# Margin comments on the delayed rank-$k$ update of the Slater inverse

**1. Which index is the electron.** The trial function is $\Psi=e^{J}D_\uparrow D_\downarrow$. A one-electron move changes the Jastrow exponent $J$ and one determinant, and these comments follow that determinant. Its $N\times N$ matrix is $A_{ij}=\phi_j(\mathbf r_i)$, with real orbitals $\phi_j$. Rows of $A$ belong to electrons, so *columns* of the stored inverse $B=A^{-1}$ belong to electrons. The $q$th unit column is $e_q$.

We assume that $A$ is nonsingular, that arithmetic is free of rounding, and that a move which would make the determinant vanish is rejected. Electrons are visited in a fixed order, once per sweep.

An accepted move is *pending* until it has been worked into the stored $B$, an operation called a *flush*. We flush when $k$ moves are pending and at the end of each sweep, and call $k$ the *delay*. The $m\le k$ moves pending at any moment therefore belong to distinct electrons $p_1,\dots,p_m$. From here on, $A$ and $B$ are the matrices at the last flush, and $A_m$ and $B_m=A_m^{-1}$ describe the current configuration.

**2. Why a delay is possible.** Propose moving electron $q$ to $\mathbf r'$, and let $u$ be the column with entries $u_j=\phi_j(\mathbf r')$. The proposed matrix is $A_m$ with row $q$ replaced by $u^T$. Expand its determinant along that row. The cofactors do not contain row $q$, and by Cramer's rule they equal $(B_m)_{jq}\det A_m$. The ratio of the proposed determinant $D'$ to the current one is thus

$$R=\frac{D'}{\det A_m}=u^T\tilde b,\qquad \tilde b=B_me_q. \tag{1}$$

Since $\tilde b$ is independent of $\mathbf r'$, the determinant's contribution to the drift in diffusion Monte Carlo (DMC) is

$$\nabla'\ln|D'|=\frac{1}{R}\sum_j\tilde b_j\,\nabla\phi_j(\mathbf r').$$

At the old position the same formula holds with $R=1$. One column of the current inverse thus supplies the ratio and both drifts, and the other columns can wait.

**3. Where the small determinant comes from.** Collect the unit columns of the moved electrons in $E=(e_{p_1},\dots,e_{p_m})$ and their row changes, new minus old, in the columns of $V$. Both matrices are $N\times m$, and

$$A_m=A+EV^T.$$

Define the $m\times m$ matrix $S=I_m+V^TBE$. One block matrix can be factored in two ways, as multiplying out confirms:

$$\begin{pmatrix}A&-E\\V^T&I_m\end{pmatrix}=\begin{pmatrix}I_N&0\\V^TB&I_m\end{pmatrix}\begin{pmatrix}A&-E\\0&S\end{pmatrix}=\begin{pmatrix}A_m&-E\\0&I_m\end{pmatrix}\begin{pmatrix}I_N&0\\V^T&I_m\end{pmatrix}.$$

The determinant of a block-triangular matrix is the product of the determinants of its diagonal blocks. Hence $\det A\,\det S=\det A_m$, or

$$\frac{\det A_m}{\det A}=\det\left(I_m+V^TBE\right). \tag{2}$$

The left side is the product of the $m$ accepted ratios, none of which is zero. This proves that $S$ is invertible.

**4. The Woodbury formula, multiplied out.** The claim is

$$B_m=B-BE\,S^{-1}V^TB. \tag{3}$$

Multiply from the left by $A+EV^T$ and use $AB=I_N$. Each term other than the identity begins with $E$ and ends with $V^TB$:

$$A_mB_m=I_N+E\left[I_m-S^{-1}-V^TBE\,S^{-1}\right]V^TB.$$

The bracket equals $I_m-(I_m+V^TBE)S^{-1}=0$, which proves (3). For $m=1$ the matrix $S$ is the number $R$, and (3) is the Sherman–Morrison formula.

**5. Why the old rows need not be kept.** Let the columns of $U$ be the accepted orbital vectors $u_1,\dots,u_m$, and let $C=BE$ hold copies of the columns of $B$ that belong to the moved electrons. We call these two $N\times m$ arrays the *panels*. Each electron has moved once, so its old row is a row of $A$, and $V^T=U^T-E^TA$. Distinct electrons also give $E^TE=I_m$. It follows that

$$V^TB=U^TB-E^T,\qquad S=U^TC, \tag{4}$$

and (3) becomes

$$B_m=B-C\,S^{-1}\left(U^TB-E^T\right). \tag{5}$$

The diagonal entry $S_{ii}=u_i^TBe_{p_i}$ is the ratio that move $i$ would have had as the first move after the flush. For two moves the joint ratio is $S_{11}S_{22}-S_{12}S_{21}$. Multiplying ratios taken from the outdated $B$ would miss the second term.

**6. What a trial costs while moves are pending.** The next electron $q$ is not among the pending ones, so $E^Te_q=0$. Apply (5) to $e_q$ and evaluate from right to left:

$$b=Be_q,\qquad g=U^Tb,\qquad y=S^{-1}g,\qquad \tilde b=b-Cy. \tag{6}$$

Count a multiplication with its addition as two operations. The three products take $2Nm$, $2m^2$ and $2Nm$ operations, after which (1) is one scalar product. The extra cost of a trial is $4Nm+2m^2$, which is $O(Nk+k^2)$. A rejection leaves $B$, $U$, $C$ and $S^{-1}$ unchanged.

**7. Why the small matrix is not inverted afresh.** On acceptance, append $u$ to $U$ and append $b$ to $C$. The appended column is the stored $b$ rather than $\tilde b$, because $C$ is defined with the inverse at the last flush. By (4), $S$ gains a border:

$$S'=\begin{pmatrix}S&g\\c^T&d\end{pmatrix},\qquad c=C^Tu,\qquad d=u^Tb.$$

Equations (1) and (6) give $R=d-c^Ty$, so the ratio already computed is the Schur complement of $S$ in $S'$. With $z^T=c^TS^{-1}$,

$$S'^{-1}=\begin{pmatrix}S^{-1}+yz^T/R&-y/R\\-z^T/R&1/R\end{pmatrix}. \tag{7}$$

To verify this, multiply from the left by $S'$. The upper blocks reduce to $I_m$ and $0$ because $Sy=g$. The lower blocks are $z^T+(c^Ty-d)z^T/R=0$ and $(d-c^Ty)/R=1$. Forming $c$, forming $z$ and adding the outer product take $2Nm+4m^2$ operations together.

**8. What the flush saves.** At $m=k$, equation (5) consists of three matrix–matrix products. Forming $U^TB$ takes $2N^2k$ operations, applying $S^{-1}$ takes $2Nk^2$, and applying $C$ takes $2N^2k$. Per accepted move this is $4N^2+2Nk$, so the delay saves no arithmetic.

To count memory traffic, assume a fast memory that holds the panels, $S^{-1}$ and a block of columns of $B$, but not all of $B$. Column $j$ of the result in (5) is built from column $j$ of $B$, the panels and $S^{-1}$. Because $C$ is a separate copy, each block of columns can be read, updated in place and written back. A flush therefore moves $2N^2$ words of $B$, a word being one matrix entry, whatever the value of $k$. Per accepted move that is $2N^2/k$ words, against $2N^2$ for immediate updating: the update traffic on the inverse falls by the factor $k$.

**9. What “optimal” presupposes.** An optimum needs a cost model, and ours has the following further premises.

- An operation takes a time $\tau_f$, moving a word to or from main memory takes $\tau_w$, and the times add. Their ratio is $\rho=\tau_w/\tau_f$.
- $S^{-1}$ stays in fast memory, while a panel is read anew by each trial or acceptance that uses it.
- Trials are accepted independently with probability $a$. The mean number of trials per acceptance is then $\sum_{n\ge1}na(1-a)^{n-1}=1/a$.
- Cycles run to $k$ acceptances. The shortening of the last cycle of a sweep is left out.
- Orbital and Jastrow evaluations are not counted. Nor is work amounting to a fixed number of vector operations or vector transfers per move, which includes loading the panels for the flush.

Comments 6 to 8 then give these counts:

| Step | Operations | Words moved |
|---|---|---|
| Trial with $m$ pending | $4Nm+2m^2$ | $2Nm$ |
| Acceptance with $m$ pending | $2Nm+4m^2$ | $Nm$ |
| Flush | $4N^2k+2Nk^2$ | $2N^2$ |

At each $m=0,\dots,k-1$ a cycle contains on average $1/a$ trials and one acceptance, and it ends with one flush. The mean time $T$ per accepted move obeys

$$\frac{kT}{\tau_f}=\sum_{m=0}^{k-1}\left[\left(1+\frac2a\right)(\rho+2)Nm+\left(4+\frac2a\right)m^2\right]+4N^2k+2Nk^2+2\rho N^2.$$

Insert $\sum m=k(k-1)/2$ and $\sum m^2=k(k-1)(2k-1)/6$, and divide by $k$:

$$\frac{T(k)}{\tau_f}=\underbrace{4N^2+2Nk}_{\text{flush arithmetic}}+\underbrace{\frac{2\rho N^2}{k}}_{\text{traffic on }B}+\underbrace{\frac N2\left(1+\frac2a\right)(\rho+2)(k-1)+\frac13\left(2+\frac1a\right)(k-1)(2k-1)}_{\text{work with pending moves}}. \tag{8}$$

**10. Where the square root comes from.** Treat $k$ as continuous and define

$$\gamma=2+\frac12\left(1+\frac2a\right)(\rho+2).$$

Differentiating (8) gives

$$\frac{T'(k)}{\tau_f}=-\frac{2\rho N^2}{k^2}+\gamma N\,[1+\epsilon(k)],\qquad \epsilon(k)=\frac{(2+1/a)(4k-3)}{3\gamma N}.$$

The second derivative, $T''/\tau_f=4\rho N^2/k^3+\tfrac43(2+1/a)$, is positive. If $T'(1)<0$, there is thus a single minimum at some $k_*>1$, and the best whole-number delay is one of the two integers that enclose it. Setting $T'=0$ yields

$$k_*=\frac{k_0}{\sqrt{1+\epsilon(k_*)}},\qquad k_0=\sqrt{\frac{2\rho N}{\gamma}}. \tag{9}$$

For $k\ge1$ the function $\epsilon$ is positive and increasing, so

$$\frac{k_0}{\sqrt{1+\epsilon(k_0)}}<k_*<k_0.$$

At fixed $\rho$ and $a$, $\epsilon(k_0)$ falls as $N^{-1/2}$ for large $N$. The optimal delay therefore grows as $\sqrt N$, as long as the panels fit in fast memory.

A lower acceptance raises $\gamma$ and lowers $k_0$, because rejected trials also pay for (6). A larger $\rho$ raises $k_0$ toward the limit $2\sqrt{aN/(2+a)}$, which is finite because the panels travel through the same slow memory as $B$. Finally, $T(k)>4N^2\tau_f$ bounds the gain over immediate updating:

$$\frac{T(1)}{T(k)}<1+\frac\rho2+\frac1{2N}. \tag{10}$$

**11. The numbers for a graphite cell.** Take a DMC run on a cell of 256 carbon atoms with acceptance $a$ = 0.99. Assume 4 explicitly treated electrons per atom, shared equally between the spins, so that $N$ = 512. For a model processor assume $\tau_f$ = 0.02 ns, $\tau_w$ = 0.8 ns and a fast memory of 100000 words. The times below are those of this model, for which $\rho$ = 40.

The inverse has 262144 entries and does not fit in fast memory. At the longest delay tabulated, the panels and $S^{-1}$ occupy 69632 words and leave room for a block of columns, so the premise of comment 8 is met.

We find $\gamma$ = 65.4, $k_0$ = 25.02 and $\epsilon(k_0)$ = 0.0029. Solving $T'=0$ gives $k_*$ = 24.99, and comparing the two enclosing integers selects $k$ = 25. Equation (8) divides the time per accepted move as follows, in microseconds:

| Delay $k$ | Flush arithmetic | Traffic on $B$ | Pending moves | Total |
|---|---|---|---|---|
| 1 | 21.0 | 419.4 | 0 | 440.4 |
| 4 | 21.1 | 104.9 | 1.9 | 127.9 |
| 16 | 21.3 | 26.2 | 9.8 | 57.3 |
| 25 | 21.5 | 16.8 | 15.6 | 53.9 |
| 64 | 22.3 | 6.6 | 41.1 | 69.9 |

Traffic on $B$ is the largest term in the first row, and work with pending moves is the largest in the last. At the optimum the scheme performs 6.0 per cent more operations than immediate updating, yet the counted time is shorter by a factor of 8.18, against the bound of 21.0 from (10). Since (1) and (6) give the same ratios and drifts for every $k$, this gain leaves the DMC random walk unchanged.

The delay $k$ runs from 2 to 64 in the figure, which shows the three terms of (8) and their sum on logarithmic axes for $N$ = 512, $a$ = 0.99 and $\rho$ = 40. Traffic on $B$ falls as $1/k$ and work with pending moves rises, while the flush arithmetic stays almost constant. The minimum at $k_*$ = 24.99 lies close to the crossing of the falling and rising terms, and it is shallow enough that a delay somewhat off the optimum costs little.

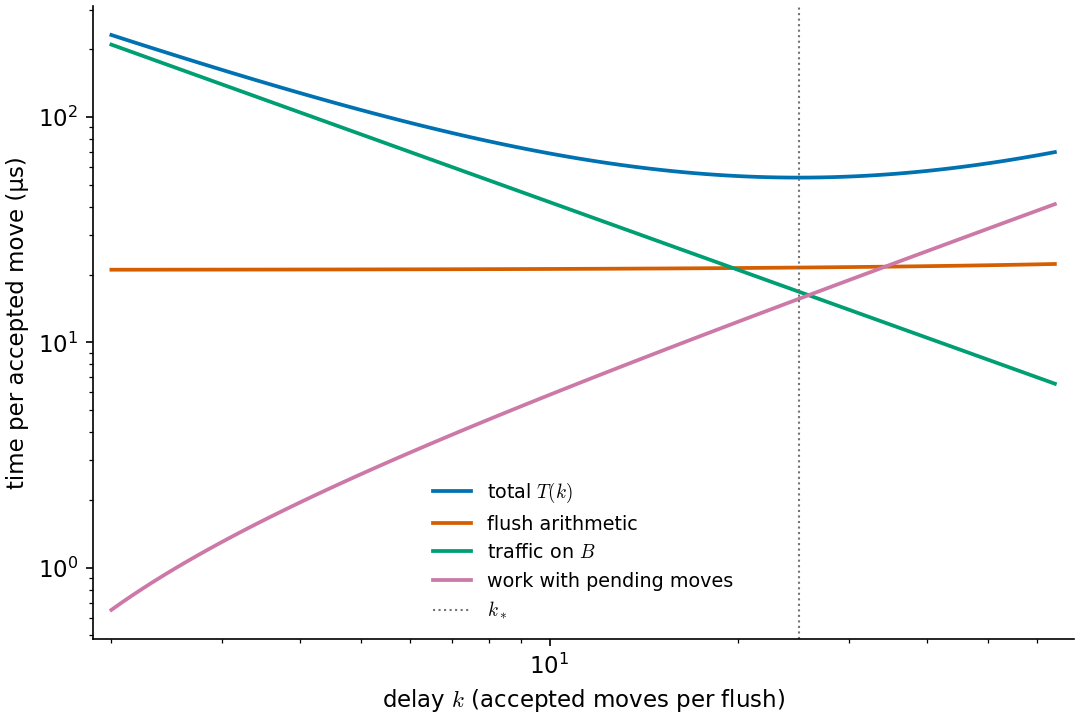

